# Potential drop and thickness benefit of a depleted macaroni channel

I want the potential difference across the silicon shell of a cylindrical gate-all-around memory cell, from the outer surface under the gate stack to the inner surface at the insulating core. I then want to know how this difference changes when the shell is thinned at fixed outer radius.

## Premises and conventions

I use SI units and cylindrical coordinates with the channel axis at $r=0$. The elementary charge is $q>0$, and the electrostatic potential $\psi$ is related to the radial field by $E_r=-d\psi/dr$. The premises are these.

1. The cell is uniform along its axis and around its circumference, so $\psi$ depends on $r$ alone.
2. Silicon fills $a<r<R$ and has the uniform permittivity $\varepsilon_s=\varepsilon_r\varepsilon_0$. The shell thickness is $t=R-a$.
3. The shell carries ionised acceptor-like centres of uniform density $N$. Each contributes the charge $-q$, whether it is a dopant or a filled trap. Traps at grain boundaries enter through their volume average.
4. The shell is depleted: electrons and holes are left out of the charge density. I test this premise below.
5. The core $r<a$ is an insulator without charge, and the interface at $r=a$ carries no sheet charge.

The charge density in the shell is therefore $\rho=-qN$. The quantity I look for is

$$\Delta\psi=\psi(R)-\psi(a).$$

## The field in the core and in the shell

I apply Gauss's law to a coaxial cylinder of radius $r$ and unit length. By premise 1 the displacement $D_r$ is constant on its curved surface, and no flux leaves through its ends. Hence

$$2\pi r\,D_r(r)=\lambda(r),$$

where $\lambda(r)$ is the charge per unit length inside radius $r$.

For $r<a$ premise 5 gives $\lambda=0$, so $D_r=0$ and the core is field-free. This holds for any core permittivity, which therefore drops out of the problem. An unfilled core counts as a charge-free insulator too.

Since there is no sheet charge at $r=a$, $D_r$ is continuous there. The field on the silicon side of the inner surface is then zero:

$$\left.\frac{d\psi}{dr}\right|_{r=a^+}=0.$$

For $a<r<R$ the enclosed charge is that of the silicon between $a$ and $r$:

$$\lambda(r)=-qN\,\pi(r^2-a^2).$$

With $D_r=-\varepsilon_s\,d\psi/dr$, Gauss's law becomes

$$-2\pi r\,\varepsilon_s\frac{d\psi}{dr}=-qN\pi(r^2-a^2),$$

and therefore

$$\frac{d\psi}{dr}=\frac{qN}{2\varepsilon_s}\left(r-\frac{a^2}{r}\right).$$

The right-hand side is positive for $r>a$. The potential rises outward, and the outer surface is at the higher potential. For donor-like centres of charge $+q$ the sign of $\rho$, and with it the sign of $\Delta\psi$, is reversed.

As a check I multiply by $r$, differentiate and divide by $r$:

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qN}{2\varepsilon_s}\,\frac{2r}{r}=\frac{qN}{\varepsilon_s}=-\frac{\rho}{\varepsilon_s}.$$

This is Poisson's equation in the shell.

## The potential drop

I integrate the slope from the inner to the outer surface. The two terms give

$$\int_a^R r\,dr=\frac{R^2-a^2}{2},\qquad \int_a^R\frac{a^2}{r}\,dr=a^2\ln\frac Ra .$$

The result is

$$\boxed{\;\Delta\psi=\frac{qN}{2\varepsilon_s}\left[\frac{R^2-a^2}{2}-a^2\ln\frac Ra\right]\;}$$

The gate voltage does not appear in it. As long as the shell stays depleted with the same $N$, a change of the surface potential $\psi(R)$ moves the inner potential $\psi(a)$ by the same amount. The drop $\Delta\psi$ is a fixed offset between the two surfaces.

## Which charge produces the drop

The premise of uniform density can be relaxed in one line, and I need the outcome for the depletion test. Let the net negative charge density be $qM(s)$ at radius $s$. The same use of Gauss's law gives

$$r\frac{d\psi}{dr}=\frac{q}{\varepsilon_s}\int_a^r M(s)\,s\,ds .$$

I divide by $r$, integrate from $a$ to $R$ and exchange the order of integration. For fixed $s$ the variable $r$ runs from $s$ to $R$, which contributes $\int_s^R dr/r=\ln(R/s)$. Thus

$$\Delta\psi=\frac{q}{\varepsilon_s}\int_a^R M(s)\,s\ln\frac Rs\,ds .$$

The weight $s\ln(R/s)$ is positive inside the shell and vanishes at $s=R$. Charge at the outer surface contributes nothing to the drop, because its field lies outside the silicon.

For $M=N$ an antiderivative of the weight is $\tfrac12s^2\ln(R/s)+\tfrac14s^2$. Its values at the two limits give

$$\int_a^R s\ln\frac Rs\,ds=\frac{R^2-a^2}{4}-\frac{a^2}{2}\ln\frac Ra,$$

and the boxed result follows a second time.

## The solid channel

For a channel without a core I let $a\to0$ at fixed $R$. Since $a^2\ln(R/a)\to0$, the bracket tends to $R^2/2$, and

$$\Delta\psi_{\rm solid}=\frac{qNR^2}{4\varepsilon_s}.$$

The potential $\psi(a)$ has become the potential on the axis.

## The thin shell

For the opposite limit I write $x=t/R$, so that $a=R(1-x)$ with $0<x<1$. The boxed result becomes

$$\Delta\psi=\frac{qNR^2}{2\varepsilon_s}\,g(x),\qquad g(x)=\frac{1-(1-x)^2}{2}+(1-x)^2\ln(1-x).$$

The first part of $g$ is $x-\tfrac12x^2$. In the second part I insert $\ln(1-x)=-\sum_{m\ge1}x^m/m$ and multiply by $1-2x+x^2$. The coefficients of this product are:

- for $x$: $-1$;
- for $x^2$: $-\tfrac12+2=\tfrac32$;
- for $x^m$ with $m\ge3$:

$$-\left(\frac1m-\frac2{m-1}+\frac1{m-2}\right)=-\frac{2}{m(m-1)(m-2)}.$$

In the sum of both parts the linear terms cancel and the quadratic terms add to $x^2$. Hence

$$g(x)=x^2S(x),\qquad S(x)=1-\sum_{m\ge3}\frac{2x^{m-2}}{m(m-1)(m-2)}=1-\frac x3-\frac{x^2}{12}-\dots$$

Because $R^2x^2=t^2$, the drop takes the form

$$\Delta\psi=\frac{qNt^2}{2\varepsilon_s}\,S\!\left(\frac tR\right).$$

For $t/R\to0$ the factor $S$ tends to 1, and I obtain the thin-shell limit

$$\Delta\psi_{\rm thin}=\frac{qNt^2}{2\varepsilon_s}.$$

This is the drop across a planar layer of thickness $t$ with zero field at its back surface.

### Bounds on the curvature correction

The series also bounds the factor $S$ at finite curvature. Its coefficients telescope:

$$\frac{2}{m(m-1)(m-2)}=\frac1{(m-1)(m-2)}-\frac1{m(m-1)}.$$

Summed from $m=3$ to infinity, they leave the first term, $\tfrac12$. All coefficients are positive, so $S$ falls steadily from 1 at $x=0$ to $\tfrac12$ at $x=1$. The end value reproduces the solid channel, for which $t=R$. Therefore

$$\frac{qNt^2}{4\varepsilon_s}<\Delta\psi<\frac{qNt^2}{2\varepsilon_s}\qquad(0<t<R).$$

A sharper statement follows when I take one factor $x$ out of the sum. The rest of the sum starts with $\tfrac13$ and stays below the sum of all coefficients, $\tfrac12$. Hence

$$\frac{t}{3R}<1-\frac{\Delta\psi}{\Delta\psi_{\rm thin}}<\frac{t}{2R}.$$

The planar formula overestimates the drop, by a fraction of its own value that lies between these two limits.

## The thickness benefit

I now compare channels with the same $R$, $N$ and $\varepsilon_s$. With $\alpha=a/R$, the drop in the shell relative to that in the solid channel is

$$\eta=\frac{\Delta\psi}{\Delta\psi_{\rm solid}}=1-\alpha^2+2\alpha^2\ln\alpha=2x^2S(x).$$

From $\tfrac12<S<1$ I obtain $x^2<\eta<2x^2$. The shell thus reduces the drop at least by the factor $2(t/R)^2$ whenever this number is below 1.

The drop is proportional to $N$. If $N$ differs by $\delta N$ between two cells of equal geometry, their drops differ by

$$\delta(\Delta\psi)=\Delta\psi\,\frac{\delta N}{N}.$$

For the same $\delta N/N$, the difference in drop caused by the density difference is therefore smaller in the shell than in the solid channel by the same factor $\eta$.

### Gain per removed thickness

Thinning removes silicon from the inner surface, so $a$ grows while $R$ stays fixed. The derivative of the bracket in the boxed result is

$$\frac{\partial}{\partial a}\left[\frac{R^2-a^2}{2}-a^2\ln\frac Ra\right]=-a-2a\ln\frac Ra+a=-2a\ln\frac Ra .$$

With $dt=-da$ this gives

$$\left.\frac{\partial\Delta\psi}{\partial t}\right|_R=\frac{qN}{\varepsilon_s}\,a\ln\frac Ra>0 .$$

Every removed layer lowers the drop, but not every layer lowers it equally. The derivative of $a\ln(R/a)$ with respect to $a$ is $\ln(R/a)-1$. It is positive for $a<R/e$ and negative for $a>R/e$, where $e$ is the base of natural logarithms.

The gain per removed thickness thus starts from zero at the solid channel, is largest at $a=R/e$, and returns to zero as the shell vanishes. For a shell that begins with $a>R/e$, the first layer removed brings the largest gain.

## Test of the depletion premise

I assume thermal equilibrium in the cross-section and Boltzmann statistics with intrinsic density $n_i$. With $V_T=k_BT/q$, and with the zero of potential placed where $n=p=n_i$, the densities are

$$n=n_i\,e^{\psi/V_T},\qquad p=n_i\,e^{-\psi/V_T}.$$

I evaluate them in the depletion potential derived above. It rises outward, so $n$ is largest at $R$ and $p$ is largest at $a$. I require both maxima to stay below a chosen fraction $f$ of $N$, with $fN>n_i$:

$$\psi(R)\le V_T\ln\frac{fN}{n_i},\qquad \psi(a)\ge-V_T\ln\frac{fN}{n_i}.$$

Subtraction gives the necessary condition

$$\Delta\psi\le2V_T\ln\frac{fN}{n_i}.$$

The condition is also sufficient for a suitable gate bias to exist. If it holds, a bias that sets $\psi(R)=V_T\ln(fN/n_i)$ satisfies both requirements.

With these carriers included, the net negative density is $M=N+n-p$. Both densities lie between 0 and $fN$, so $M$ differs from $N$ by at most $fN$. Since the weight $s\ln(R/s)$ is positive, inserting this $M$ into the integral changes $\Delta\psi$ by at most the fraction $f$. This tests the first correction to the depletion potential; it is not a self-consistent solution.

The same statistics translate the drop into a ratio of electron densities at the two surfaces:

$$\frac{n(a)}{n(R)}=e^{-\Delta\psi/V_T}.$$

A smaller drop brings the inner surface closer to the outer one in electron density.

## Numerical illustration: a 15 nm shell before thinning

I take a model cell whose deposited silicon shell is 15 nm thick before thinning. The outer radius is 40 nm, so the core radius is 25 nm. For comparison I thin the shell from inside to 8 nm at the same outer radius. In both states the core is free of charge.

The temperature is 300 K. For the deposited silicon I use the static dielectric constant 11.7 of crystalline silicon (compiled value, Ioffe Institute). The density of acceptor-like centres is an assumed 10¹⁸ cm$^{-3}$. The potentials below are therefore results of the model.

**Depletion.** I assume $n_i=$ 10¹⁰ cm$^{-3}$ and a tolerance $f=$ 0.01. The largest permitted drop is then 0.714 V. The solid channel of the same outer radius has a drop of 0.619 V, which is below this limit. Both shells have smaller drops, so all three channels pass the test.

**Drop before thinning.** The bracket in the boxed result is 194 nm², and the prefactor $qN/(2\varepsilon_s)$ is 0.773 mV/nm². Their product is

$\Delta\psi=$ 150 mV.

The thin-shell formula gives 174 mV. It is too large by the fraction 0.139 of its own value, which lies between the bounds $t/(3R)=$ 0.125 and $t/(2R)=$ 0.188.

**Benefit.** The three channels compare as follows. The last column uses an assumed density difference of 10 % between two cells.

| Channel | $\Delta\psi$ (mV) | $\eta$ | $n(a)/n(R)$ | $\delta(\Delta\psi)$ (mV) |
|---|---|---|---|---|
| solid | 619 | 1 | 4.05 × 10⁻¹¹ | 61.9 |
| shell before thinning | 150 | 0.242 | 0.00304 | 15.0 |
| shell after thinning | 46.0 | 0.0744 | 0.169 | 4.60 |

At the start of thinning the drop falls by 18.2 mV per nanometre of removed silicon. Averaged over the whole removal, it falls by 14.8 mV per nanometre. The average is smaller because the core radius exceeds $R/e=$ 14.7 nm from the start, so the gain declines as thinning proceeds.

The full drop starts along the thin-shell formula, falls below it as the shell thickens, and approaches half of it towards the solid channel. The curves show $\Delta\psi$, $\Delta\psi_{\rm thin}$ and the lower bound $\Delta\psi_{\rm thin}/2$ against the shell thickness $t$, with $R=$ 40 nm, $N=$ 10¹⁸ cm$^{-3}$ and $\varepsilon_r=$ 11.7 held fixed. The vertical lines mark the shell before and after thinning.

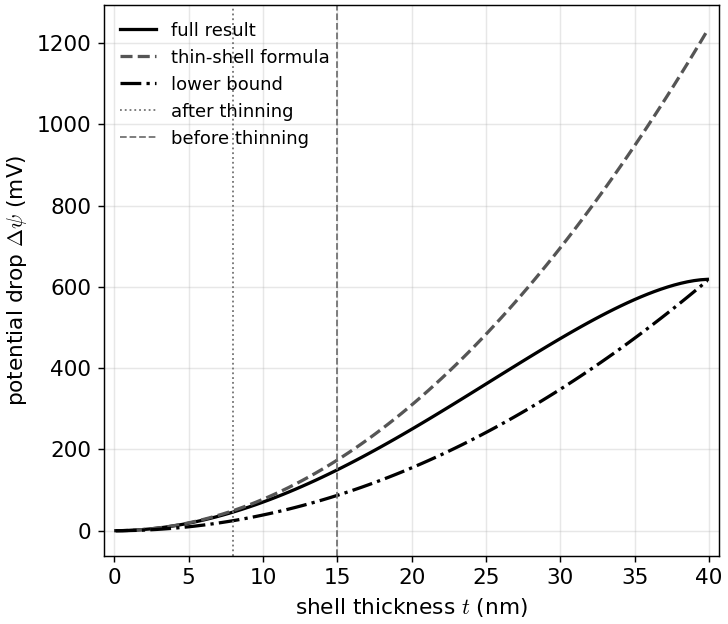

Thinning the shell from 15 nm to 8 nm thus lowers the potential drop from 150 mV to 46.0 mV, and the spread caused by the density difference falls in the same proportion.